\section{The statement and its conventions}

A dilute solute in a layered crystal follows the flux equation
\begin{equation}
J=-D\left[\frac{dC}{dx}-\frac{C}{m}\frac{dm}{dx}\right]=-D\,m\,\frac{d}{dx}\!\left(\frac{C}{m}\right).
\label{eq:result}
\end{equation}
Here $C(x)$ is the number of solute atoms per volume, $J$ is the number crossing unit area per unit time, counted positive towards $+x$, and $D(x)>0$ is the local diffusivity. The function $m(x)>0$ is the concentration the solute would have at $x$ if every position were in equilibrium with one common reservoir of solute. It is fixed in time and does not depend on $C$. The temperature $T$ is uniform.

Multiplying $m$ by a constant leaves Eq.~(\ref{eq:result}) unchanged, so only ratios of $m$ between positions matter. The ratio
\begin{equation}
u(x)=\frac{C(x)}{m(x)}
\end{equation}
is called the reduced concentration below.

The worked example has a solute labelled Zn crossing from a layer labelled GaAs to a layer labelled AlGaAs at 700\,$^\circ$C. It is a model: its segregation energy and diffusivity are assumed, and its numbers describe the model alone.

Cover the text after each \textbf{Predict} and write down your answer before you read on.

\section{Route 1: the gradient of a chemical potential}

\subsection*{Step 1. The chemical potential of a dilute solute}

Let a thin slice at $x$ offer $N(x)$ sites per volume, of which the fraction $\theta=C/N$ is occupied. Each solute atom adds a free energy $g(x)$, whatever the other solute atoms do. If the atom is charged and the electrostatic potential is fixed independently of $C$, its electrostatic energy is part of $g$. Counting the arrangements of the atoms over the sites, with Stirling's formula, gives the free energy per volume
\begin{equation}
f=N\left\{g\,\theta+k_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]\right\}.
\end{equation}

\textbf{Predict.} The chemical potential is $\mu=\partial f/\partial C$. What does it become when $\theta\ll1$?

Since $C=N\theta$, the derivative with respect to $C$ is $1/N$ times the derivative with respect to $\theta$. The constants from the two logarithmic terms cancel, and
\begin{equation}
\mu=g+k_BT\ln\frac{\theta}{1-\theta}\;\longrightarrow\; g(x)+k_BT\ln\frac{C}{N(x)}\qquad(\theta\ll1).
\label{eq:mu}
\end{equation}

\subsection*{Step 2. Trade the site energy for the solubility}

Let the common reservoir have chemical potential $\mu_R$, low enough that $m\ll N$ everywhere. By the definition of $m$, putting $C=m$ in Eq.~(\ref{eq:mu}) must give $\mu_R$ at every $x$:
\begin{equation}
\mu_R=g(x)+k_BT\ln\frac{m(x)}{N(x)}.
\label{eq:mR}
\end{equation}

\textbf{Predict.} Subtract Eq.~(\ref{eq:mR}) from Eq.~(\ref{eq:mu}). Which material functions survive?

Both $g$ and $N$ cancel, and $m$ alone remains:
\begin{equation}
\mu(x)=\mu_R+k_BT\ln\frac{C(x)}{m(x)}.
\label{eq:mum}
\end{equation}
The solubility profile therefore carries the whole effect of the changing host on $\mu$.

\subsection*{Step 3. Let the gradient drive a flux}

The force on one solute atom is $-d\mu/dx$. In linear response the mean velocity is a mobility $M(x)$ times this force, so
\begin{equation}
J=-M\,C\,\frac{d\mu}{dx}.
\label{eq:lin}
\end{equation}

\textbf{Predict.} How can $M$ be expressed through $D$? Try a region where $m$ is constant.

There Eq.~(\ref{eq:mum}) gives $d\mu/dx=(k_BT/C)\,dC/dx$, and the flux is $-Mk_BT\,dC/dx$. Fick's law for a uniform host is $J=-D\,dC/dx$. Comparison gives the Einstein relation $D=Mk_BT$. The mobility of a slice in a graded region is taken to be that of a uniform host with the same composition, so this relation applies at each $x$.

\subsection*{Step 4. Insert the general chemical potential}

With $M=D/(k_BT)$ and Eq.~(\ref{eq:mum}), the temperature cancels:
\begin{equation}
J=-D\,C\,\frac{d}{dx}\ln\frac{C}{m}
=-D\,C\left[\frac{1}{C}\frac{dC}{dx}-\frac{1}{m}\frac{dm}{dx}\right]
=-D\left[\frac{dC}{dx}-\frac{C}{m}\frac{dm}{dx}\right].
\end{equation}

\textbf{Predict.} Can the bracket be written as one derivative?

The quotient rule gives
\begin{equation}
m\frac{d}{dx}\!\left(\frac{C}{m}\right)=\frac{dC}{dx}-\frac{C}{m}\frac{dm}{dx},
\end{equation}
which turns the bracket into the second form of Eq.~(\ref{eq:result}). The diffusivity stands outside the derivative even when it varies with $x$.

\section{Route 2: counting jumps between planes}

\subsection*{Step 1. Write the net count}

Now let the solute sit on planes $x_i$ with spacing $a$. Plane $i$ holds $aC_i$ atoms per area. An atom on it jumps to plane $i+1$ with probability $\Gamma_i^{+}$ per unit time, and an atom on plane $i+1$ jumps back to plane $i$ with probability $\Gamma_{i+1}^{-}$ per unit time. Jumps connect neighbouring planes only. The net flux between the two planes is
\begin{equation}
J=a\left(C_i\,\Gamma_i^{+}-C_{i+1}\,\Gamma_{i+1}^{-}\right).
\label{eq:hop}
\end{equation}

\textbf{Predict.} The two rates may differ. What fixes their ratio?

In equilibrium with the common reservoir the concentrations are $m_i$ and $m_{i+1}$. Detailed balance then requires equal numbers of forward and backward jumps between each pair of planes:
\begin{equation}
m_i\,\Gamma_i^{+}=m_{i+1}\,\Gamma_{i+1}^{-}.
\label{eq:db}
\end{equation}
The solute is dilute, and the rates are taken not to depend on $C$. Equation~(\ref{eq:db}) is thus a property of the rates and holds out of equilibrium too.

\subsection*{Step 2. Separate speed from bias}

Define the geometric mean rate $\nu=\sqrt{\Gamma_i^{+}\Gamma_{i+1}^{-}}$ for the pair. Together with Eq.~(\ref{eq:db}) it determines both rates:
\begin{equation}
\Gamma_i^{+}=\nu\sqrt{\frac{m_{i+1}}{m_i}},\qquad
\Gamma_{i+1}^{-}=\nu\sqrt{\frac{m_i}{m_{i+1}}}.
\label{eq:rates}
\end{equation}
The jump towards the larger $m$ is the faster one.

\textbf{Predict.} Insert these rates in Eq.~(\ref{eq:hop}). Which combination of $C$ and $m$ appears?

Taking out the factor $\sqrt{m_im_{i+1}}$ gives
\begin{equation}
J=a\,\nu\,\sqrt{m_i\,m_{i+1}}\left(\frac{C_i}{m_i}-\frac{C_{i+1}}{m_{i+1}}\right).
\label{eq:hopu}
\end{equation}
The reduced concentration has appeared before any continuum limit, and the flux is linear in its difference.

\subsection*{Step 3. Pass to the continuum}

Let $m$ and $u$ be smooth on the scale of $a$, and let $\bar x$ be the midpoint between the planes. Taylor expansion about $\bar x$ gives
\begin{equation}
u_i-u_{i+1}=-a\,\frac{du}{dx}+O(a^3),\qquad
\sqrt{m_i m_{i+1}}=m(\bar x)\left[1+O(a^2)\right].
\end{equation}

\textbf{Predict.} Which quantity must stay finite as $a\to0$?

The leading term of Eq.~(\ref{eq:hopu}) is $-a^2\nu\,m\,du/dx$, so $a^2\nu$ must tend to a finite function of position. In a uniform host both rates equal $\nu$, and the same term reads $-a^2\nu\,dC/dx$. This is Fick's law with $D=a^2\nu$. Hence
\begin{equation}
J=-D\,m\,\frac{d}{dx}\!\left(\frac{C}{m}\right),
\end{equation}
in agreement with Route 1.

\section{What each route assumes}

Both routes assume a uniform temperature, a dilute solute, and a profile $m(x)$ that is fixed in time and independent of $C$. Beyond this they differ.

\begin{itemize}
\item \textbf{Route 1} assumes that each thin slice is close enough to internal equilibrium to have a chemical potential. It assumes that solute atoms do not interact, that the flux is linear in the force, and that a slice of a graded region has the mobility of a uniform host of its composition. It needs no jump distance and no jump mechanism.
\item \textbf{Route 2} assumes jumps without memory between neighbouring planes, rates that do not depend on $C$, detailed balance in the reference equilibrium, and profiles that are smooth on the scale of $a$. It needs no chemical potential away from equilibrium. Linearity in the difference of $u$ is a result here, not a premise.
\end{itemize}

\section{Two consequences}

Divide Eq.~(\ref{eq:result}) by $Dm$ and integrate from $x_a$ to $x_b$:
\begin{equation}
u(x_a)-u(x_b)=\int_{x_a}^{x_b}\frac{J}{D\,m}\,dx.
\label{eq:int}
\end{equation}

\textbf{Predict.} What profile belongs to $J=0$ everywhere?

The right side vanishes for every pair of points, so $u$ is constant and $C$ is proportional to $m$. A flat $C$ is an equilibrium profile only where $m$ is flat.

\textbf{Predict.} Let $m$ change from $m_1$ to $m_2$ within a width $w$, and let $w\to0$ while a flux still passes. Does $C$ or $u$ stay continuous?

Suppose that $|J|\le J_{\max}$ and $Dm\ge K>0$ within the transition, with bounds that do not depend on $w$. Equation~(\ref{eq:int}) then limits the change of $u$ to at most $wJ_{\max}/K$, which tends to zero. Thus $u$ is continuous, and the concentrations on the two sides obey
\begin{equation}
\frac{C_2}{C_1}=\frac{m_2}{m_1}.
\label{eq:step}
\end{equation}
The interface condition needs no equilibrium across the whole structure. It holds with a finite flux through the step.

\section{Worked example: a flux towards higher concentration}

The model stack has a GaAs-like layer of thickness $L_1=$ 100\,nm, a graded transition of width $w=$ 10\,nm, and an AlGaAs-like layer of thickness $L_2=$ 50\,nm. Put $x=0$ at the start of the transition. The site density is the same throughout. The solute's free energy is lower in layer 2 by an assumed $E=g_1-g_2=$ 0.10\,eV, and $D$ has the assumed value 10⁻¹⁴\,cm$^2$\,s$^{-1}$ everywhere. The outer plane of layer 1 is held at $C_L=$ 10¹⁶\,cm$^{-3}$ and that of layer 2 at $C_R=$ 2 × 10¹⁶\,cm$^{-3}$.

Equation~(\ref{eq:mR}) gives the solubility ratio
\begin{equation}
r=\frac{m_2}{m_1}=\exp\!\left(\frac{E}{k_BT}\right).
\end{equation}
With $k_BT=$ 83.9\,meV this is $r=$ 3.30. In the transition $g$ falls linearly, so $m=m_1r^{x/w}$.

\textbf{Predict.} The concentration is higher on the right. Which way does the solute flow in the steady state?

Conservation, $\partial C/\partial t=-\partial J/\partial x$, makes $J$ uniform in the steady state. It can then be taken out of the integral in Eq.~(\ref{eq:int}). The transition contributes
\begin{equation}
\int_0^{w}\frac{dx}{D\,m_1r^{x/w}}=\frac{\ell}{D\,m_1},\qquad
\ell=w\,\frac{1-1/r}{\ln r},
\end{equation}
and the two layers contribute $L_1/(Dm_1)$ and $L_2/(Dm_1r)$. Therefore
\begin{equation}
J=D\,\frac{C_L-C_R/r}{L_1+\ell+L_2/r}.
\label{eq:J}
\end{equation}
The sign follows $C_L-C_R/r$, not $C_L-C_R$. Here $C_R/r=$ 6.07 × 10¹⁵\,cm$^{-3}$ lies below $C_L$, so the flux is positive: $J=$ 3.25 × 10⁶\,cm$^{-2}$\,s$^{-1}$. The solute flows from the plane of lower concentration to the plane of higher concentration.

How strong must the segregation be to drive the solute towards the higher concentration? The plot shows $J$ from Eq.~(\ref{eq:J}) against $E$, with the layer and transition widths, $D$, the temperature of 700\,$^\circ$C and the outer concentrations $C_L=$ 10¹⁶\,cm$^{-3}$ and $C_R=$ 2 × 10¹⁶\,cm$^{-3}$ held fixed. The flux changes from leftward to rightward at $E=k_BT\ln(C_R/C_L)=$ 58.1\,meV, and the worked example lies above this energy.

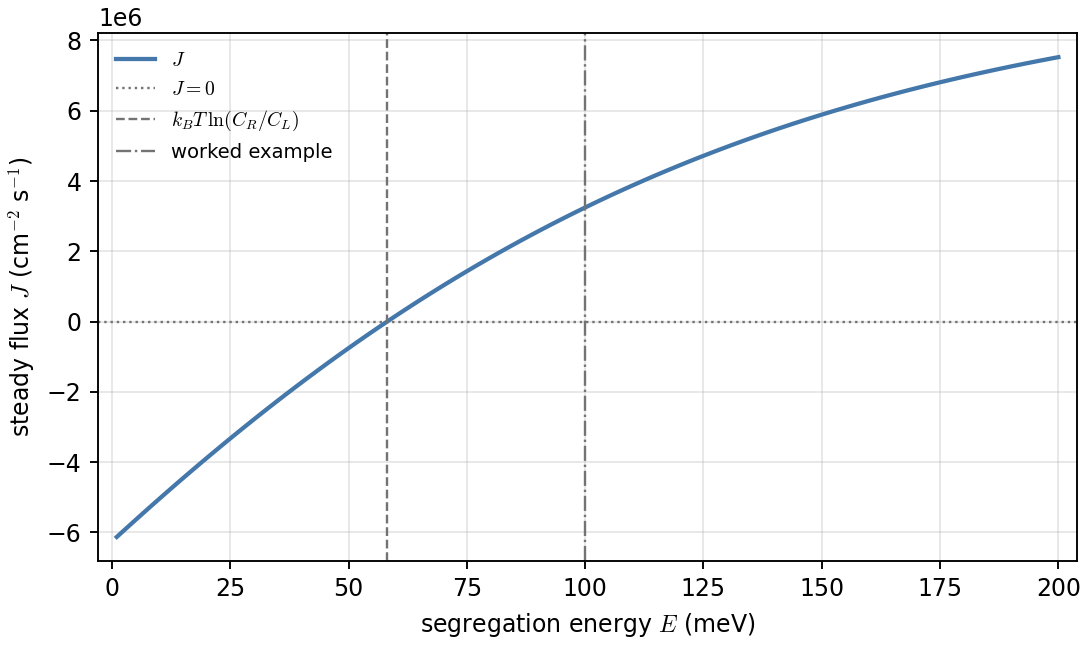

\textbf{Predict.} Inside each uniform layer $m$ is constant. How does $C$ vary there?

Fick's law holds in each layer, so $C$ falls linearly along the flow. At the two edges of the transition,
\begin{equation}
C_1=C_L-\frac{JL_1}{D},\qquad C_2=C_R+\frac{JL_2}{D}.
\end{equation}
These are 6.75 × 10¹⁵\,cm$^{-3}$ and 2.16 × 10¹⁶\,cm$^{-3}$. The whole rise of $C$ therefore takes place in the transition.

At the left edge of the transition, just inside it, the segregation term $D(C/m)\,dm/dx=DC_1\ln r/w$ is 8.05 × 10⁷\,cm$^{-2}$\,s$^{-1}$ to the right. The gradient term $-D\,dC/dx$ is 7.73 × 10⁷\,cm$^{-2}$\,s$^{-1}$ to the left. Their difference is $J$.

Applied across the transition, Eq.~(\ref{eq:int}) gives
\begin{equation}
\frac{C_2}{C_1}=r\left(1-\frac{J\,\ell}{D\,C_1}\right).
\end{equation}
The ratio is 3.20 for the graded transition, below $r$. As $w\to0$, $\ell$ vanishes and the ratio becomes $r$, as Eq.~(\ref{eq:step}) requires.

\section{Check yourself}

\textbf{Problem 1.} Seal both outer planes of the same stack and make the transition abrupt. What fraction of the solute ends up in layer 2?

\textbf{Answer.} In the final state $J=0$, so the concentrations are in the ratio $r$. The areal doses are $C_1L_1$ and $rC_1L_2$, and the fraction in layer 2 is
\begin{equation}
\phi_2=\frac{rL_2}{L_1+rL_2}.
\end{equation}
Its value is 0.622, whatever the starting distribution. Without segregation, $r=1$, it would be 0.333. The excess is the gettering action of layer 2.

\textbf{Problem 2.} Suppose that an atom on plane $i$ jumps left and right with the same rate $\Gamma_i$, which varies smoothly from plane to plane. Find $m$ and the flux.

\textbf{Answer.} Equation~(\ref{eq:db}) becomes $m_i\Gamma_i=m_{i+1}\Gamma_{i+1}$, so $m$ is proportional to $1/\Gamma$. In the continuum limit $D=a^2\Gamma$, and the product $Dm$ is constant. Equation~(\ref{eq:result}) then reads
\begin{equation}
J=-D\,m\,\frac{d}{dx}\!\left(\frac{C}{m}\right)=-\frac{d(DC)}{dx}.
\end{equation}
Moving $D$ inside the derivative is thus correct for this model, in which the solubility varies as $1/D$.